# Fermi-level pinning by amphoteric carbon in GaN

## Statement

Carbon in GaN acts as an acceptor on a nitrogen site, $\mathrm{C_N^-}$, and as a donor on a gallium site, $\mathrm{C_{Ga}^+}$. When these two ions dominate charge neutrality, the Fermi level in equilibrium is

$$E_F^{*}=\frac{E_A-E_D}{2}+\frac{k_BT}{2}\ln\frac{g_D}{g_A}. \tag{1}$$

Here $E_A$ and $E_D$ are the formation free energies of $\mathrm{C_N^-}$ and $\mathrm{C_{Ga}^+}$ at $E_F=0$, and $g_A$ and $g_D$ are their degeneracies. At fixed temperature and pressure,

$$\frac{\partial E_F^{*}}{\partial\mu_{\mathrm C}}=0,\qquad \frac{\partial E_F^{*}}{\partial\mu_{\mathrm N}}=1. \tag{2}$$

The level does not depend on the chemical potential of carbon, and it rises one-for-one with that of nitrogen. In the Ga-rich limit it takes its lowest value.

## Conventions

The Fermi level $E_F$ is the chemical potential of electrons, measured from the valence-band maximum. Chemical potentials are free energies per atom. The formation free energies at $E_F=0$ are

$$E_A=b_A-\mu_{\mathrm C}+\mu_{\mathrm N},\qquad E_D=b_D-\mu_{\mathrm C}+\mu_{\mathrm{Ga}}. \tag{3}$$

The quantity $b_A$ is the free energy of a crystal with one $\mathrm{C_N^-}$ minus that of the perfect crystal, with the extra electron counted at zero energy. The quantity $b_D$ is the corresponding difference for $\mathrm{C_{Ga}^+}$. Both include vibrational terms. They exclude the entropy of choosing a site and the entropy of the degeneracies, which are counted separately.

At a general Fermi level, $\mathrm{C_N^-}$ takes one electron from the electron reservoir and $\mathrm{C_{Ga}^+}$ gives one to it. Their formation free energies are therefore $E_A-E_F$ and $E_D+E_F$.

Equilibrium with the GaN crystal requires

$$\mu_{\mathrm{Ga}}+\mu_{\mathrm N}=\mu_{\mathrm{GaN}}, \tag{4}$$

where $\mu_{\mathrm{GaN}}$ is fixed by temperature and pressure. The Ga-rich limit is equilibrium with pure condensed gallium, $\mu_{\mathrm{Ga}}=\mu_{\mathrm{Ga}}^0$. Growth without precipitation of gallium has $\mu_{\mathrm{Ga}}\le\mu_{\mathrm{Ga}}^0$.

## First derivation: site occupation and charge balance

This route treats the crystal as open to reservoirs of carbon, gallium, nitrogen and electrons. It finds the density of each ion and then imposes neutrality.

**Occupation of one site.** Consider a single nitrogen site. Give the state in which it holds its nitrogen atom the statistical weight 1. To form $\mathrm{C_N^-}$, a nitrogen atom goes to its reservoir, a carbon atom comes from its reservoir, and an electron comes from the electron reservoir. The total free-energy change is $E_A-E_F$, so the weight of this state is

$$w_A=g_A\exp\left(-\frac{E_A-E_F}{k_BT}\right). \tag{5}$$

Let $v$ be the summed weight of all other defect states of the site, neutral carbon included. The probability of finding $\mathrm{C_N^-}$ is $w_A/(1+w_A+v)$. In the dilute limit, $w_A+v\ll1$, this becomes $w_A$.

The same argument for a gallium site gives the weight

$$w_D=g_D\exp\left(-\frac{E_D+E_F}{k_BT}\right). \tag{6}$$

GaN has equal densities $N_s$ of gallium and nitrogen sites. With independent sites, the ion densities are

$$[\mathrm{C_N^-}]=N_sw_A,\qquad[\mathrm{C_{Ga}^+}]=N_sw_D. \tag{7}$$

**Neutrality.** If the two carbon ions dominate the charge balance, $[\mathrm{C_N^-}]=[\mathrm{C_{Ga}^+}]$. The common factor $N_s$ cancels, and taking logarithms gives

$$\ln g_A-\frac{E_A-E_F}{k_BT}=\ln g_D-\frac{E_D+E_F}{k_BT}.$$

Collecting the terms in $E_F$ yields

$$2E_F=E_A-E_D+k_BT\ln\frac{g_D}{g_A},$$

which is equation (1). The solution is unique because $w_A$ increases with $E_F$ while $w_D$ decreases.

**Dependence on the reservoirs.** Equations (3) and (4) give

$$E_A-E_D=b_A-b_D+\mu_{\mathrm N}-\mu_{\mathrm{Ga}}=b_A-b_D-\mu_{\mathrm{GaN}}+2\mu_{\mathrm N}.$$

The carbon potential has cancelled, because each ion contains one carbon atom. Half of this difference contains $\mu_{\mathrm N}$ with coefficient 1. Both parts of equation (2) follow.

**Ion density at the pinned level.** At $E_F=E_F^{*}$ the two weights are equal, so each equals $\sqrt{w_Aw_D}$. The Fermi level cancels in this product, and the common ion density is

$$c=N_s\sqrt{g_Ag_D}\,\exp\left(-\frac{E_A+E_D}{2k_BT}\right). \tag{8}$$

The sum $E_A+E_D=b_A+b_D-2\mu_{\mathrm C}+\mu_{\mathrm{GaN}}$ does not contain $\mu_{\mathrm N}$ separately. Thus $c$ is proportional to $\exp(\mu_{\mathrm C}/k_BT)$ and is independent of $\mu_{\mathrm N}$. The carbon potential sets the density of compensated ions, and the nitrogen potential sets the Fermi level.

## Second derivation: exchange symmetry at fixed carbon content

This route has no carbon reservoir and needs no formula for ion densities. A fixed number of carbon atoms is distributed over the two sublattices. The Fermi level follows from a symmetry of the number of arrangements.

**Counting the arrangements.** Take a crystal with $M$ gallium sites and $M$ nitrogen sites, containing $K$ carbon atoms with $1\le K\le2M-1$. Let $j$ of them be $\mathrm{C_{Ga}^+}$ and the remaining $K-j$ be $\mathrm{C_N^-}$. In units of the elementary charge, the net charge is

$$Q_j=j-(K-j)=2j-K. \tag{9}$$

The atoms can be placed in $\binom{M}{j}\binom{M}{K-j}$ ways, where a binomial coefficient is zero if its lower entry lies outside the range from 0 to $M$. The internal degeneracies multiply this number by $g_D^{\,j}g_A^{\,K-j}$.

**Free energy of an arrangement.** The gallium and nitrogen reservoirs remain. Since the carbon number is fixed, the relevant free energies per carbon atom are

$$B_A=b_A+\mu_{\mathrm N},\qquad B_D=b_D+\mu_{\mathrm{Ga}}.$$

A crystal of charge $Q_j$ has given $Q_j$ electrons to the electron reservoir, which adds $Q_jE_F$. A negative $Q_j$ means that electrons were taken. The total weight of all arrangements with given $j$ is

$$W_j=\binom{M}{j}\binom{M}{K-j}g_D^{\,j}g_A^{\,K-j}
\exp\left[-\frac{jB_D+(K-j)B_A+Q_jE_F}{k_BT}\right]. \tag{10}$$

Substituting equation (9) and collecting powers gives

$$W_j=t_A^{\,K}\binom{M}{j}\binom{M}{K-j}r^{\,j},\qquad
r=\frac{g_D}{g_A}\exp\left(\frac{B_A-B_D-2E_F}{k_BT}\right), \tag{11}$$

with $t_A=g_A\exp[-(B_A-E_F)/k_BT]$.

**The symmetric point.** Exchange the numbers of carbon atoms on the two sublattices, $j\to K-j$. The product of binomial coefficients is unchanged, while $Q_j$ changes sign. If $r=1$, the weights satisfy $W_j=W_{K-j}$. Contributions to the mean charge then cancel in pairs, and a term with $j=K/2$ has zero charge. Hence

$$\langle Q\rangle=\frac{\sum_jQ_jW_j}{\sum_jW_j}=0\qquad\text{at }r=1. \tag{12}$$

For $M=2$ and $K=2$, for example, the charges $-2$, $0$ and $2$ have relative weights 1, 4 and 1 at $r=1$, and their mean is zero.

**Uniqueness.** The Fermi level enters $W_j$ through the factor $\exp(-Q_jE_F/k_BT)$. Differentiating the mean charge gives

$$\frac{d\langle Q\rangle}{dE_F}=-\frac{\langle Q^2\rangle-\langle Q\rangle^2}{k_BT}. \tag{13}$$

For $1\le K\le2M-1$, at least two values of $j$ are possible, so the variance is positive. The mean charge decreases strictly with $E_F$ and has a single zero. The neutral crystal therefore has $r=1$, which means

$$E_F^{*}=\frac{B_A-B_D}{2}+\frac{k_BT}{2}\ln\frac{g_D}{g_A}. \tag{14}$$

By equation (3), $B_A-B_D=E_A-E_D$, so equation (14) is equation (1).

**Dependence on the reservoirs.** No carbon potential was introduced, and neither $K$ nor $M$ appears in equation (14). The level is therefore independent of the carbon content within the stated range of $K$. Moving one carbon atom from a nitrogen site to a gallium site takes one nitrogen atom from its reservoir, returns one gallium atom, and releases two electrons. If $\mu_{\mathrm N}$ rises by $\delta$, equation (4) makes $\mu_{\mathrm{Ga}}$ fall by $\delta$. The free energy of this transfer falls by $2\delta$. Since two electrons are released, the Fermi level at which the transfer balances rises by $\delta$.

## What each route assumes

Both routes assume:

- equilibrium of carbon between the two sublattices, and of gallium and nitrogen with the crystal;
- equal numbers of gallium and nitrogen sites;
- no interaction energy between carbon ions, so that $b_A$ and $b_D$ are independent of composition;
- neutrality governed by $\mathrm{C_N^-}$ and $\mathrm{C_{Ga}^+}$;
- fixed temperature and pressure when the chemical potentials are varied.

The first route also assumes a carbon reservoir and the dilute limit. It admits neutral carbon, which carries no charge and does not alter the dilute densities of the ions.

The second route assumes a fixed number of carbon atoms, all in the two stated charge states. It imposes neutrality on the mean charge. It includes the exclusion of two carbon atoms from one site and does not require the dilute limit.

## The Ga-rich limit

Let $\delta=\mu_{\mathrm{Ga}}^0-\mu_{\mathrm{Ga}}$ measure the distance from the Ga-rich limit. By equation (4), $\mu_{\mathrm N}$ is higher by $\delta$ than in that limit. Equation (2) then gives

$$E_F^{*}(\delta)=E_F^{*}(0)+\delta,\qquad\delta\ge0. \tag{15}$$

With the gallium activity defined by $\mu_{\mathrm{Ga}}=\mu_{\mathrm{Ga}}^0+k_BT\ln a_{\mathrm{Ga}}$, the shift is $\delta=-k_BT\ln a_{\mathrm{Ga}}$.

Consider a model of carbon-doped GaN at 1300 K. In the Ga-rich limit and at a reference carbon potential, the assumed formation free energies are $E_A=$ 3.0 eV and $E_D=$ 0.2 eV. The assumed degeneracies are $g_A=$ 1 and $g_D=$ 1, and the assumed site density is 4.4 × 10²² cm$^{-3}$ on each sublattice. Equations (1) and (8) give

- a pinned level of 1.400 eV above the valence-band maximum;
- a density of 2.76 × 10¹⁶ cm$^{-3}$ for each carbon ion.

If the donor instead had an assumed degeneracy of 3, with the other parameters unchanged, the pinned level would rise by 61.5 meV.

At a gallium activity of 0.1, $\delta$ is 0.258 eV and the pinned level is 1.658 eV. The ion density $c$ is unchanged.

## Departure from carbon dominance

**Free carriers.** Let $n^{*}$ and $p^{*}$ be the electron and hole densities evaluated at $E_F^{*}$, and let $x=(E_F-E_F^{*})/k_BT$. With Boltzmann statistics for the carriers, neutrality reads

$$(c+n^{*})e^{x}=(c+p^{*})e^{-x}.$$

Its solution is

$$E_F-E_F^{*}=\frac{k_BT}{2}\ln\frac{1+p^{*}/c}{1+n^{*}/c}. \tag{16}$$

The shift tends to zero when both $p^{*}/c$ and $n^{*}/c$ tend to zero. This is the quantitative meaning of carbon dominance over free carriers.

For the model, the band gap is set to the compiled 300 K value of 3.44 eV (Wing 2021) and assumed to keep this value at the model temperature. The assumed effective densities of states are 2 × 10¹⁹ cm$^{-3}$ for the conduction band and 4 × 10²⁰ cm$^{-3}$ for the valence band. The table follows from equations (8) and (16) in the Ga-rich limit. The first column is the change of $\mu_{\mathrm C}$ from its reference value.

| Change of $\mu_{\mathrm C}$ (eV) | $c$ (cm$^{-3}$) | $E_F^{*}$ (eV) | $E_F$ with carriers (eV) |
|---:|---:|---:|---:|
| −0.4 | 7.76 × 10¹⁴ | 1.400 | 1.460 |
| −0.2 | 4.63 × 10¹⁵ | 1.400 | 1.416 |
| 0 | 2.76 × 10¹⁶ | 1.400 | 1.403 |
| 0.2 | 1.64 × 10¹⁷ | 1.400 | 1.401 |

In this model holes outnumber electrons at the pinned level, so the carriers raise $E_F$ above $E_F^{*}$. As the carbon potential increases, $c$ grows and the Fermi level approaches the pinned value.

At what carbon potential does pinning set in, and how does the pinned level depend on the gallium activity? The plot shows $E_F$ from equation (16) against the change of $\mu_{\mathrm C}$ at 1300 K, in the Ga-rich limit and at $a_{\mathrm{Ga}}=$ 0.1, with the other model parameters unchanged; horizontal lines mark $E_F^{*}$. With little carbon the two curves nearly coincide at a level set by the free carriers, and as $\mu_{\mathrm C}$ rises each falls to its own pinned level, which is 0.258 eV higher at the lower gallium activity.

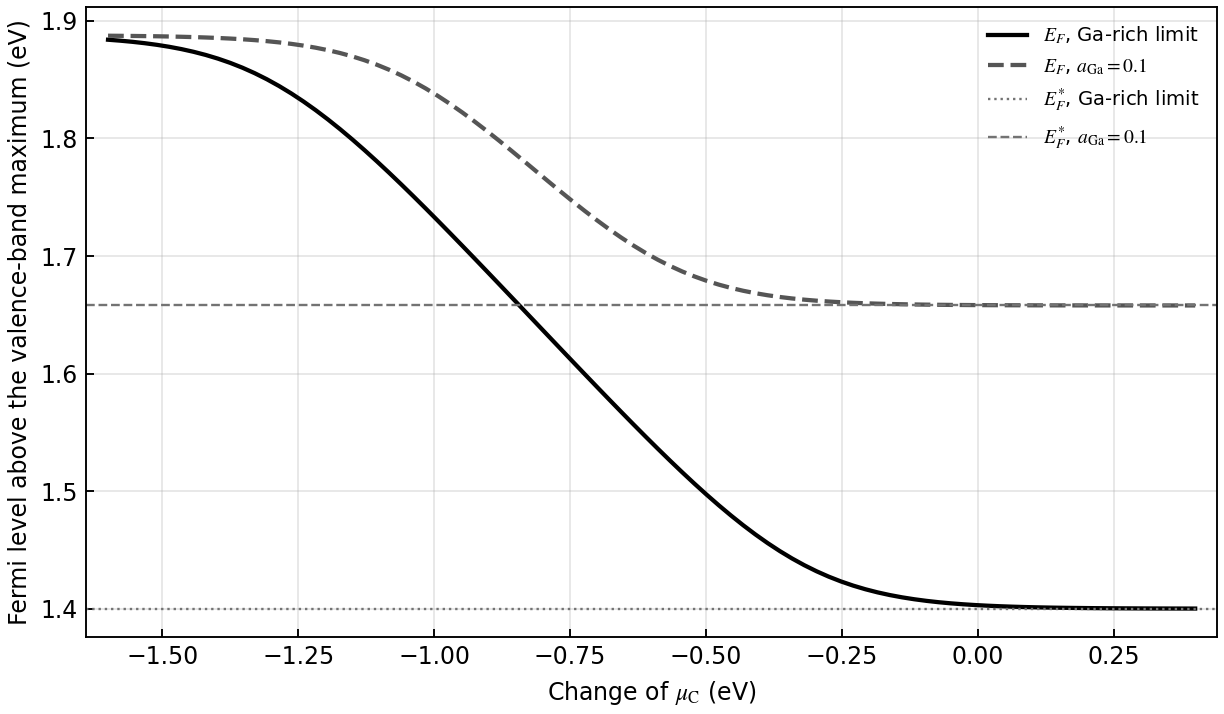

**Foreign donors.** Suppose that fully ionised foreign donors of density $D$ are added while the carbon potential is held fixed and free carriers are omitted. Neutrality becomes $ce^{x}=ce^{-x}+D$, or $2c\sinh x=D$. Therefore

$$E_F-E_F^{*}=k_BT\,\operatorname{arsinh}\frac{D}{2c}. \tag{17}$$

At $D=0$ the slope is $dE_F/dD=k_BT/(2c)$. A larger density of compensated carbon ions thus holds the Fermi level more firmly.

At the reference carbon potential of the model, $D=$ 10¹⁶ cm$^{-3}$ raises the Fermi level by 20.2 meV. The added positive charge is balanced by an increase of $\mathrm{C_N^-}$ and a decrease of $\mathrm{C_{Ga}^+}$, as the factors $e^{x}$ and $e^{-x}$ show.